## Size scaling of the condition number and of step counts

### Model and conventions

Let $u$ be the vector of displacements from a minimum, and take the energy to be quadratic, $E=\tfrac12u^{\mathsf T}Hu$, with gradient $g=Hu$.

We model an Al(100) slab as $n\ge3$ atomic layers, with one atom per layer in a fixed lateral cell. Layer $l$ moves along the normal by $u_l$, and neighbouring layers are joined by the same spring $K$ throughout:

$$E=\frac K2\sum_{l=1}^{n-1}s_l^2,\qquad s_l=u_{l+1}-u_l. \tag{1}$$

In an fcc crystal of lattice constant $a$, the area per atom of a (100) layer is $a^2/2$ and the layer spacing is $a/2$. Equating $Ks^2/2$ to the elastic energy $\tfrac12C_{11}(2s/a)^2\,a^3/4$ of one interlayer gap gives $K=C_{11}a$.

The extension to $d$ dimensions is a cubic grid of $N=n^d$ sites and edge length $L\propto n$, with one displacement component per site and a spring $K$ between nearest neighbours. Its faces are free or periodic, with $n$ even in the periodic case. Here $d$ counts the directions in which the system grows, so a slab thickened at fixed lateral cell has $d=1$.

For the transverse motion of a periodic wire ($d=1$) or sheet ($d=2$) we assume zero tension and an energy quadratic in the curvature. If $D$ is the Hessian of the periodic grid divided by $K$, then $-Du$ is the discrete Laplacian of $u$. With a bending constant $B$,

$$E_{\rm flex}=\frac B2\,|Du|^2,\qquad H_{\rm flex}=BD^2. \tag{2}$$

A uniform translation costs no energy, and the components of $g$ sum to zero. We therefore work with displacements of zero mean and define the condition number as $\kappa=\lambda_{\max}/\lambda_{\min}$, where $\lambda_{\min}$ is the smallest nonzero eigenvalue of $H$.

Steepest descent (SD) is the update $u\to u-\alpha g$ with a fixed step length $\alpha$. For conjugate gradients (CG) we use the theorem that, on a positive definite quadratic and without rounding, the $k$th iterate minimises $E$ over

$$u^{(0)}+\operatorname{span}\{g^{(0)},Hg^{(0)},\dots,H^{k-1}g^{(0)}\}. \tag{3}$$

The step count is the smallest $k$ with $E_k\le\varepsilon^2E_0$, at a fixed tolerance $0<\varepsilon<1/2$.

### First derivation: normal modes and polynomials

**Spectrum.** From (1), $(Hu)_l=K(2u_l-u_{l-1}-u_{l+1})$, where the free surfaces are represented by $u_0=u_1$ and $u_{n+1}=u_n$. The wave $u_l=\cos[\theta(l-\tfrac12)]$ meets the first condition and has the eigenvalue $2(1-\cos\theta)K$. The second condition requires $\sin n\theta\,\sin(\theta/2)=0$, so $\theta=\pi j/n$ and

$$\frac{\lambda_j}{K}=4\sin^2\frac{\pi j}{2n},\qquad j=0,\dots,n-1.$$

The mode $j=0$ is the translation. Since $\lambda_{n-1}/K=4\cos^2(\pi/2n)$,

$$\kappa_{\rm slab}=\cot^2\frac{\pi}{2n}\simeq\frac{4n^2}{\pi^2}, \tag{4}$$

where $\simeq$ denotes the leading term at large $n$.

For a periodic chain the modes are $e^{2\pi ijl/n}$, with $\lambda_j/K=4\sin^2(\pi j/n)$. The largest eigenvalue lies at $j=n/2$, where the sine equals one, so $\kappa=1/\sin^2(\pi/n)\simeq(n/\pi)^2$. The factor of four relative to (4) arises because the longest wavelength is $n$ spacings in the ring and $2n$ in the slab.

The Hessian of the grid is a sum of $d$ chain Hessians, each acting on one site index. Its eigenvectors are products of chain modes and its eigenvalues are sums of chain eigenvalues. The softest mode varies along a single axis, while the stiffest takes the largest eigenvalue along all $d$ axes. Hence

$$\kappa_{\rm free}=d\cot^2\frac{\pi}{2n},\qquad \kappa_{\rm per}=\frac{d}{\sin^2(\pi/n)}, \tag{5}$$

and both grow as $L^2\propto N^{2/d}$. The plane waves also diagonalise (2), with eigenvalues $16B\,[\sum_{i=1}^d\sin^2(\pi j_i/n)]^2$. These range from $16B\sin^4(\pi/n)$ to $16Bd^2$, so

$$\kappa_{\rm flex}=\frac{d^2}{\sin^4(\pi/n)}\simeq d^2\left(\frac n\pi\right)^4\propto L^4. \tag{6}$$

**Steepest descent.** In terms of the amplitudes $c_j$ of the normalised modes, $E=\tfrac12\sum_j\lambda_j|c_j|^2$, and a step multiplies $c_j$ by $1-\alpha\lambda_j$. The largest modulus of this factor is least when its values at the two ends of the spectrum are equal and opposite:

$$\alpha=\frac2{\lambda_{\min}+\lambda_{\max}},\qquad \rho=\max_j|1-\alpha\lambda_j|=\frac{\kappa-1}{\kappa+1}.$$

Thus $E_k\le\rho^{2k}E_0$, with equality for a start in the softest mode. The worst-case count is

$$k_{\rm SD}=\left\lceil\frac{\ln(1/\varepsilon)}{\ln(1/\rho)}\right\rceil\simeq\frac\kappa2\ln\frac1\varepsilon. \tag{7}$$

For the slab, $\alpha K=1/2$ and $\rho=\cos(\pi/n)$, so $k_{\rm SD}\simeq(2n^2/\pi^2)\ln(1/\varepsilon)$.

**Conjugate gradients.** Every vector in (3) has the form $P(H)u^{(0)}$, with $P$ a polynomial of degree at most $k$ and $P(0)=1$. Because CG minimises the energy, any such polynomial gives the bound $E_k\le E_0\max_jP(\lambda_j)^2$ over the nonzero eigenvalues. Choose

$$P(\lambda)=\frac{1}{T_k(1/\rho)}\,T_k\!\left(\frac{\lambda_{\max}+\lambda_{\min}-2\lambda}{\lambda_{\max}-\lambda_{\min}}\right),$$

where $T_k$ is the Chebyshev polynomial. On the spectrum the argument lies in $[-1,1]$, where $|T_k|\le1$. With $r=(\sqrt\kappa-1)/(\sqrt\kappa+1)$ we have $1/\rho=(r+r^{-1})/2$, and therefore $T_k(1/\rho)=(r^k+r^{-k})/2\ge r^{-k}/2$. It follows that $E_k\le4r^{2k}E_0$ and

$$k_{\rm CG}\le k_{\rm Ch}=\left\lceil\frac{\ln(2/\varepsilon)}{\ln(1/r)}\right\rceil\simeq\frac{\sqrt\kappa}2\ln\frac2\varepsilon. \tag{8}$$

Inserting (5) and (6) in (7) and (8) gives the scaling laws:

| Energy | $\kappa$ | $k_{\rm SD}$ | $k_{\rm Ch}$ |
|---|---|---|---|
| stretching | $L^2\propto N^{2/d}$ | $N^{2/d}$ | $N^{1/d}$ |
| bending | $L^4\propto N^{4/d}$ | $N^{4/d}$ | $N^{2/d}$ |

A second choice of $P$ has a zero at each distinct nonzero eigenvalue. It shows that CG also ends within $n-1$ steps for the slab and within $n/2$ steps for the periodic wire. For a long bending wire this limit lies below $k_{\rm Ch}$.

### Second derivation: inequalities and propagation in real space

**Bounds on the stiffness.** By the Rayleigh principle, $\lambda_{\min}$ is the minimum of $R[u]=u^{\mathsf T}Hu/|u|^2$ over vectors of zero mean, and $\lambda_{\max}$ is its maximum over all vectors. For the slab, $R=K\sum s_l^2/\sum u_l^2$.

The difference $u_m-u_l$ is a sum of $m-l$ bond extensions, so the Cauchy–Schwarz inequality gives $(u_m-u_l)^2\le(m-l)\sum_bs_b^2$. For zero mean,

$$\sum_lu_l^2=\frac1n\sum_{l<m}(u_m-u_l)^2\le\frac1n\sum_{p=1}^{n-1}p(n-p)\sum_bs_b^2=\frac{n^2-1}6\sum_bs_b^2. \tag{9}$$

This bounds $\lambda_{\min}$ from below. For an upper bound take the uniform strain $u_l=l-(n+1)/2$, which has $\sum s_l^2=n-1$ and $\sum u_l^2=n(n^2-1)/12$. Together these give

$$\mu\equiv\frac{6K}{n^2-1}\le\lambda_{\min}\le\frac{12K}{n(n+1)}. \tag{10}$$

Both bounds carry over to the free grid. A uniform strain along one axis has the same quotient as in the chain. For the lower bound, let $Q_i$ average $u$ along axis $i$. The $Q_i$ are commuting orthogonal projectors whose product annihilates a vector of zero mean. The decomposition $u=(1-Q_1)u+Q_1(1-Q_2)u+\dots$ therefore has $d$ orthogonal terms, and $|u|^2\le\sum_i|(1-Q_i)u|^2$. Applying (9) to every line of sites gives $R\ge\mu$ again.

At the stiff end, $(u_l-u_m)^2\le2u_l^2+2u_m^2$, and a site has at most $2d$ bonds, so $R\le4dK$. Displacements $\pm1$ that alternate between neighbours give $R=4dK(n-1)/n$. Hence

$$\frac{4dK(n-1)}n\le\lambda_{\max}\le4dK\equiv\Lambda. \tag{11}$$

Dividing (11) by (10),

$$\frac d3(n^2-1)\le\kappa_{\rm free}\le\frac\Lambda\mu=\frac{2d}3(n^2-1), \tag{12}$$

which proves that $\kappa$ grows as $L^2\propto N^{2/d}$.

Periodic faces add non-negative terms to the energy and leave at most $2d$ bonds per site, so $\mu$ and $\Lambda$ remain bounds. The alternating vector now attains $\Lambda$. A uniform strain over $n/2$ sites, followed by its mirror image, has $R/K=12/[(n/2)(n/2+1)]$. Thus $dn(n+2)/12\le\kappa_{\rm per}\le\Lambda/\mu$. Squaring $D$ squares its condition number, so

$$\left[\frac{dn(n+2)}{12}\right]^2\le\kappa_{\rm flex}\le\left[\frac{2d(n^2-1)}3\right]^2,$$

and $\kappa_{\rm flex}$ grows as $L^4$.

**Steps that suffice.** An SD step of length $\alpha=1/\Lambda$ changes the energy by

$$-\alpha|g|^2+\tfrac12\alpha^2g^{\mathsf T}Hg\le-\frac{|g|^2}{2\Lambda}.$$

From $2E=u^{\mathsf T}g\le|u||g|$ and $\mu|u|^2\le2E$ we obtain $|g|^2\ge2\mu E$. Therefore $E_{k+1}\le(1-\mu/\Lambda)E_k$, and $\lceil2(\Lambda/\mu)\ln(1/\varepsilon)\rceil$ steps suffice from any start.

Nesterov's theorem states that, for a function with curvature between $\mu>0$ and $\Lambda$, the accelerated gradient method achieves $E_k\le2(1-\sqrt{\mu/\Lambda})^kE_0$. Its iterates lie in (3), so the CG energy obeys the same bound, and $\lceil\sqrt{\Lambda/\mu}\,\ln(2/\varepsilon^2)\rceil$ steps suffice.

By (12), these two counts grow as $n^2$ and $n$. For bending, $\Lambda/\mu$ is replaced by its square, and they grow as $n^4$ and $n^2$.

**Steps that SD needs.** Start the slab with the same extension $s$ in every bond, that is, with a wrong interlayer spacing. The gradient is $g_l=K(s_{l-1}-s_l)$, with $s_0=s_n=0$. Put $q=\alpha K$ and assume $0<q\le1/2$. An SD step then acts on the extensions as

$$s_l\to q\,s_{l-1}+(1-2q)\,s_l+q\,s_{l+1}.$$

The matrix $W$ of this map is symmetric. It describes a random walk that hops left or right with probability $q$ each and is absorbed at $l=0$ and $l=n$. With $\mathbf 1$ the vector of ones,

$$\frac{E_k}{E_0}=\frac{|W^k\mathbf 1|^2}{n-1}=\frac{\mathbf 1^{\mathsf T}W^{2k}\mathbf 1}{n-1}.$$

The energy ratio is thus the probability that a walker started on a randomly chosen bond survives $2k$ moves.

At least half of the bonds lie at a distance of $n/4$ or more from both absorbing points. After $2k$ moves a free walk has variance $4qk$. By Kolmogorov's inequality for sums of independent increments of zero mean, the probability that it has strayed as far as $n/4$ is at most $64qk/n^2$. Hence

$$\frac{E_k}{E_0}\ge\frac12\left(1-\frac{64qk}{n^2}\right),$$

and convergence requires $k\ge(1-2\varepsilon^2)n^2/32$.

**Steps that CG needs.** For the same start, the gradient vanishes on every layer except the two surface layers. Each multiplication by $H$ carries it one layer further inward. By (3), at most $k$ layers on each side have moved after $k$ steps, and at least $n-1-2k$ bonds retain the extension $s$. Thus

$$\frac{E_k}{E_0}\ge1-\frac{2k}{n-1},\qquad 2k\le n-1, \tag{13}$$

for every method whose iterates lie in (3).

CG attains this bound. The $k$ vectors that span (3) are odd under $l\to n+1-l$, and each reaches one layer deeper than the last. They therefore span all odd displacements of the outer $k$ layers, including the one that relaxes the outer $k$ bonds on each side. If $n$ is even, one further step relaxes the remaining central bond. For $\varepsilon^2<1/(n-1)$ the count is therefore $\lfloor n/2\rfloor$.

On a free grid strained uniformly along one axis, all lines of sites parallel to that axis move alike and the transverse springs stay unstretched. Both lower bounds then apply unchanged. Combined with the sufficient counts, they show that the worst-case number of steps for stretching grows as $n^2=N^{2/d}$ for SD and as $n=N^{1/d}$ for CG.

### The Al slab

The compiled room-temperature value $C_{11}$ = 106.75 GPa (listed by Blaschke) and an assumed lattice constant of 4 Å give the model a spring constant $K$ = 2.67 eV/Å². This constant sets the eigenvalues but cancels from $\kappa$ and from the step counts. The table gives the model's results for $\varepsilon$ = 0.001.

| Layers $n$ | $\lambda_{\min}$ (eV/Å²) | $\kappa$, (4) | Bounds (12) | $k_{\rm SD}$, (7) | $k_{\rm Ch}$, (8) | CG steps, uniform strain |
|---|---|---|---|---|---|---|
| 5 | 1.02 | 9.5 | 8 to 16 | 33 | 12 | 2 |
| 10 | 0.261 | 39.9 | 33 to 66 | 138 | 24 | 5 |
| 20 | 0.0656 | 161.4 | 133 to 266 | 558 | 49 | 10 |
| 50 | 0.0105 | 1012.5 | 833 to 1666 | 3498 | 121 | 25 |

From the thinnest slab to the thickest, $\kappa$ grows by a factor of 107, the SD count by 106 and the Chebyshev bound by 10.1. In every row $k_{\rm Ch}$ exceeds $n-1$, so finite termination is the tighter limit on CG at this tolerance.

Compared with CG, SD needs ever more steps as the slab thickens: on logarithmic axes at $\varepsilon$ = 0.001, $k_{\rm SD}$ rises against $n$ with a slope close to two, while $k_{\rm Ch}$, the termination limit $n-1$ and the CG count $\lfloor n/2\rfloor$ for a uniform strain all approach a slope of one. The Chebyshev bound thus has the right exponent, but at large $n$ it exceeds the count for a uniform strain by a factor of about 4.8.

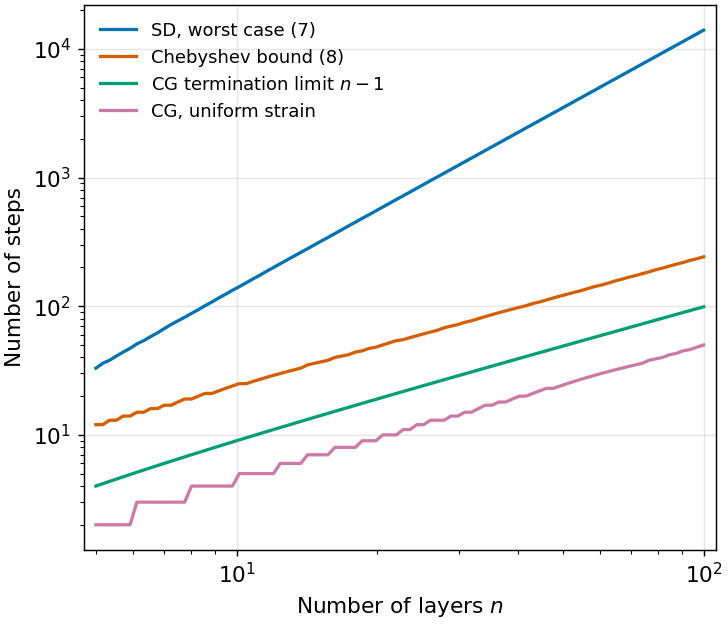

### What each route assumes

Both routes assume a quadratic energy whose constants $K$ and $B$ are independent of size, removal of the uniform translation, a fixed relative tolerance on the energy and arithmetic without rounding. The $L^4$ law rests in addition on the tension-free energy (2).

The first route assumes equal springs and boundaries that let the modes separate into products of chain waves. These premises supply the prefactors in (4) to (6). Equations (7) and (8) then use the two extreme eigenvalues alone and hold for any positive definite Hessian with $\kappa>1$. Equation (7) is attained by a particular start, whereas (8) is an upper bound.

The second route bounds $\kappa$ and the sufficient counts from the connectivity of the grid and the strength of its springs. If the springs vary between positive, size-independent limits $K_-$ and $K_+$, as when the surface bonds differ from the inner ones, every Rayleigh quotient lies between those of the two uniform grids. The bounds (12) then widen by at most a factor $K_+/K_-$ on each side, and the exponent is unchanged.

Its lower bounds on the step counts assume the stretching energy with equal springs, free faces and a uniformly strained start. The random walk requires a fixed step with $\alpha K\le1/2$. Equation (13) requires nearest-neighbour coupling and iterates in the space (3). This last premise cannot be dropped: the update $u\to u-H^{-1}g$, with the inverse taken on vectors of zero mean, reaches the minimum in one step for every $n$.